Carbon profile of a photoresist bilayer from reflectivity at four photon energies

CONVENTIONS AND PREMISES

Fields vary as exp(−iωt), z points into the stack, and θ is the grazing angle in vacuum. An asterisk on a symbol, as in F₀*, marks the complex conjugate. One element, here called a, has a scattering factor that changes with photon energy E:

f(E) = f′(E) − i f″(E), with f″ ≥ 0 for absorption.

The effective electron density of the stack is

ρ(z,E) = ρ₀(z) + f(E) nₐ(z).

Here nₐ is the number density of element a, and ρ₀ is the contribution of all other atoms. Since f is the complete scattering factor of a, ρ₀ contains no share of that element.

The premises are: ρ₀ is the same at all energies used; every atom of a has the same known f(E), independent of angle; the layers are laterally uniform; the light is s-polarised; reflection is kept to first order in ρ (Born approximation).

PROBLEM 1. FROM THE WAVE EQUATION TO A TRANSFORM

With k_z = E sin θ/(ħc) and the classical electron radius rₑ, the field obeys

ψ″ + k_z² ψ = 4πrₑ ρ(z) ψ.

Find the reflectivity R to lowest order in ρ.

Solution. The outgoing response to a unit source at z′ is exp(ik_z|z − z′|)/(2ik_z). To first order, the field on the right-hand side is the incident wave exp(ik_z z). In front of the stack, the scattered field is then r exp(−ik_z z), with

r = [4πrₑ/(2ik_z)] ∫ ρ(z) exp(2ik_z z) dz.

Set q = 2k_z and define the transforms

F₀(q) = ∫ ρ₀(z) exp(iqz) dz,
Fₐ(q) = ∫ nₐ(z) exp(iqz) dz.

Taking the squared modulus of r gives

R(q,E) = (4πrₑ/q)² |F₀(q) + f(E) Fₐ(q)|².

F₀ and Fₐ depend on q alone, so readings at different energies can be combined if they share the same q. This fixes the angle at each energy:

sin θ = qħc/(2E).

PROBLEM 2. FOUR UNKNOWNS THAT ENTER LINEARLY

Define the reduced reading J = R [q/(4πrₑ)]². Write J at fixed q as a linear expression in unknowns that do not depend on energy.

Solution. Expanding the square gives

J = |F₀|² + |f|² |Fₐ|² + 2 Re(f F₀* Fₐ).

Name the four real unknowns

A = |F₀|², B = |Fₐ|², C = Re(F₀* Fₐ), D = Im(F₀* Fₐ).

Because (f′ − if″)(C + iD) has the real part f′C + f″D,

J = A + |f|² B + 2f′ C + 2f″ D.

Each energy therefore supplies one linear equation with known coefficients.

PROBLEM 3. WHEN FOUR ENERGIES SUFFICE, AND WHAT STAYS FREE

Four energies give four equations, with matrix rows (1, |f_j|², 2f′_j, 2f″_j). When can they be solved, and what do they determine?

Solution. The matrix is singular exactly when real numbers c₀, c₁, c₂, c₃, not all zero, satisfy

c₀ + c₁|f_j|² + 2c₂ f′_j + 2c₃ f″_j = 0 for all four j.

In the plane with coordinates (f′, f″), this is the equation of a circle if c₁ ≠ 0 and of a line if c₁ = 0. A circle of zero radius means four coincident points, which also lie on a line. Hence:

The inversion is unique if and only if the four points (f′_j, f″_j) do not lie on a common circle or line.

Four different energies are therefore not enough by themselves. For example, four energies with f″ = 0 lie on a line and fail.

When the condition holds, the solution gives

|F₀| = √A, |Fₐ| = √B, C + iD = √(AB) exp(iφ),

where φ is the phase of Fₐ relative to F₀, defined if both are nonzero. The definitions also require AB = C² + D². The linear solution does not impose this relation, so it serves as a check on the readings.

Multiplying both F₀ and Fₐ by exp(iχ), with real χ(q), changes none of A, B, C, D. Conversely, suppose two pairs share these four values and F₀ ≠ 0. Equal A means that the two F₀ differ by some factor exp(iχ), and equal C + iD then forces the same factor on Fₐ. One common phase at each q is thus the whole remaining freedom. Shifting the entire stack by z₀ is an example, with χ = qz₀.

PROBLEM 4. SEPARATING TWO LAYERS WITHOUT THE COMMON PHASE

Element a has constant density n₁ in a layer of thickness d₁ and n₂ in an adjoining layer of thickness d₂. It is absent elsewhere. Both thicknesses are known. Find n₁ and n₂ from values of |Fₐ|.

Solution. Choose q₁ = 2π/d₂. The factor exp(iq₁z) completes one period across layer 2, so that layer integrates to zero. Layer 1 leaves

|Fₐ(q₁)| = 2n₁ |sin(q₁d₁/2)|/q₁.

Solving for the density,

n₁ = π |Fₐ(q₁)| / [d₂ |sin(πd₁/d₂)|].

Exchanging the roles of the layers, with q₂ = 2π/d₁, gives

n₂ = π |Fₐ(q₂)| / [d₁ |sin(πd₂/d₁)|].

The sines must not vanish, so neither thickness may be a whole multiple of the other. Swapping the order of the layers changes neither modulus. The order is therefore an input, not a result, of this two-point evaluation.

PROBLEM 5. CARBON K EDGE OF A PHOTORESIST BILAYER

A model bilayer has an upper layer of thickness d₁ = 7 nm and a lower layer of d₂ = 4 nm on a thick, carbon-free substrate. Element a is carbon. The four photon energies and the assumed carbon scattering factors are:

j | E (eV) | f′ | f″
1 | 270 | 2.5 | 0.3
2 | 283 | −1.0 | 0.5
3 | 287 | 1.0 | 4.5
4 | 320 | 3.5 | 3.5

The readings are noise-free Born reflectivities of a model stack. Its assumed carbon densities are 40 nm⁻³ (upper) and 55 nm⁻³ (lower). Its assumed values of ρ₀ are 150 nm⁻³ (upper), 100 nm⁻³ (lower) and 500 nm⁻³ (substrate). The substrate contributes iρₛ exp[iq(d₁ + d₂)]/q to F₀, where ρₛ is its value of ρ₀. This is the limit of its integral with a damping factor exp(−sz) as s → 0⁺.

Recover the carbon densities from the readings, the scattering factors and the thicknesses. Then find how an error of 1 percent in one reading affects n₁.

Solution.

Step 1: choose q and the angles. Problem 4 gives q₁ = 1.571 nm⁻¹ and q₂ = 0.8976 nm⁻¹. The angles from Problem 1 and the readings are:

j | θ at q₁ (°) | R at q₁ | θ at q₂ (°) | R at q₂
1 | 35.03 | 2.8277 × 10⁻⁵ | 19.15 | 4.0890 × 10⁻⁵
2 | 33.20 | 3.8104 × 10⁻⁵ | 18.24 | 3.6117 × 10⁻⁴
3 | 32.68 | 7.7651 × 10⁻⁵ | 17.97 | 7.4754 × 10⁻⁴
4 | 28.97 | 6.3315 × 10⁻⁵ | 16.07 | 4.7068 × 10⁻⁴

Step 2: check solvability. The matrix of Problem 3 has determinant −183. It is nonzero, so the four points do not share a circle or line.

Step 3: invert. The second row of the inverse matrix gives

B = w₁J₁ + w₂J₂ + w₃J₃ + w₄J₄,

with w₁ = −0.2625, w₂ = 0.1969, w₃ = −0.2493 and w₄ = 0.3150. The other rows give A, C and D. The results are:

At q₁: |F₀| = 242 nm⁻², |Fₐ| = 36.0 nm⁻², φ = 111.8°.
At q₂: |F₀| = 349 nm⁻², |Fₐ| = 119 nm⁻², φ = 159.2°.

Both sets satisfy AB = C² + D².

Step 4: obtain the profile. The formulas of Problem 4 give

n₁ = 40 nm⁻³ in the upper layer,
n₂ = 55 nm⁻³ in the lower layer.

These are the densities that produced the readings. Neither ρ₀ nor the common phase was needed to recover them.

Step 5: propagate a reading error. Raise R₄ at q₁ by 1 percent and leave the other readings unchanged. Then B changes by w₄J₄ times the fractional error. Since n₁ is proportional to √B, the recovered upper density becomes 45.7 nm⁻³, a change of 14.1 percent. In this model the inversion amplifies the error, because B is a small difference between larger weighted readings.

The recovered upper density n₁ is plotted against the error of a single reading at q₁, with the other three readings exact and the thicknesses held at d₁ = 7 nm and d₂ = 4 nm. Errors in R₃ and R₄ shift n₁ much more than equal errors in R₁ and R₂. Readings that are too high lower n₁ for R₁ and R₃ but raise it for R₂ and R₄.

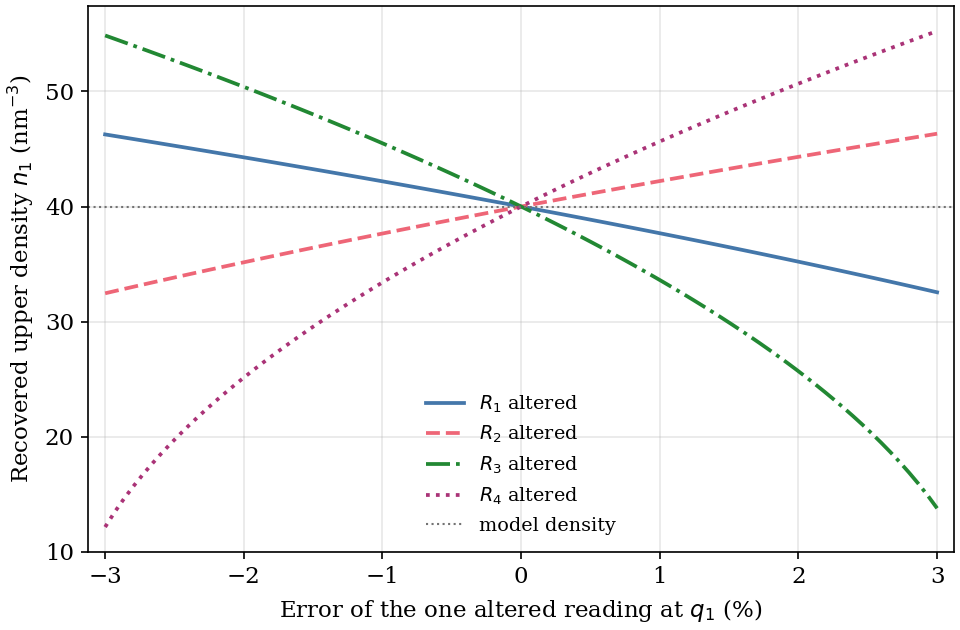

